# Distance to a point, distance to a line

A self-consistent calculation improves an electron density cycle by cycle. The remaining density error shows up in both the total energy and the force on an ion. The energy is a minimum at the converged density, so a small density error raises it in second order. The force is an average over the density, so its error is first order.

The map below draws this for a density error made of two modes, with amplitudes scaled so that $\Delta E = r^2/2$, where $r$ is the distance from the centre. The paths are constructed; the force scale comes from a four-electron model cell, not a real material.

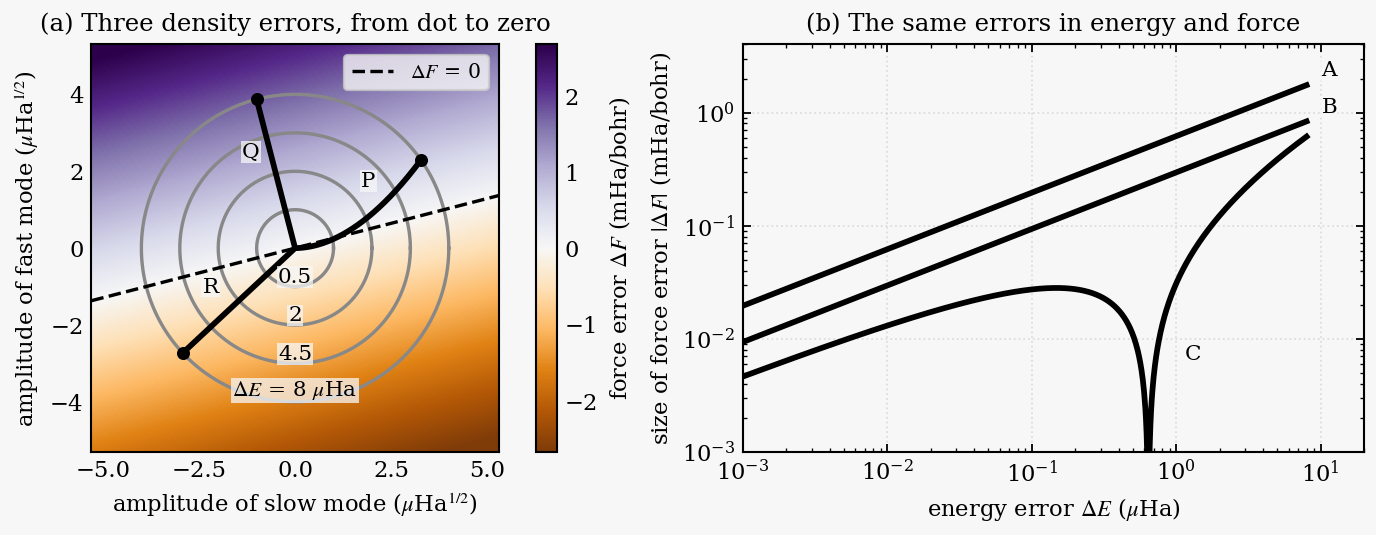

## Two distances

In (a), the rings join errors of equal energy, while equal colours lie along lines parallel to the dashed one. The energy error therefore measures the distance $r$ to a point, and the force error the distance $d$ to a line: $|\Delta F| = \sqrt{k}\,d$, with $k$ a constant. Since the line passes through the point, $d \le r$, and

$$|\Delta F| \le \sqrt{2k\,\Delta E}.$$

Path Q meets the dashed line at a right angle, so $d = r$ all the way: it is the top line in (b). Read that line at $\Delta E = 1\ \mu$Ha. It gives about 0.6 mHa/bohr, hence

$$k = \frac{(\Delta F)^2}{2\,\Delta E} \approx \frac{(0.6\times10^{-3})^2}{2\times10^{-6}} \approx 0.2\ \text{Ha/bohr}^2.$$

This is a stiffness, and a physical one: by this amount the ion's force constant drops when the electrons are free to follow its motion.

## A path that bends

Along a straight path, $d$ and $r$ shrink in proportion. Path P bends because its fast mode dies out first, and it crosses the dashed line before reaching the centre. Note which ring it has yet to cross there, then find the same moment on curve C. Follow C leftwards from that point: the energy keeps improving while the force error grows again, now with the opposite sign. A vanishing force error places the density on the line, but only a vanishing energy error places it at the centre.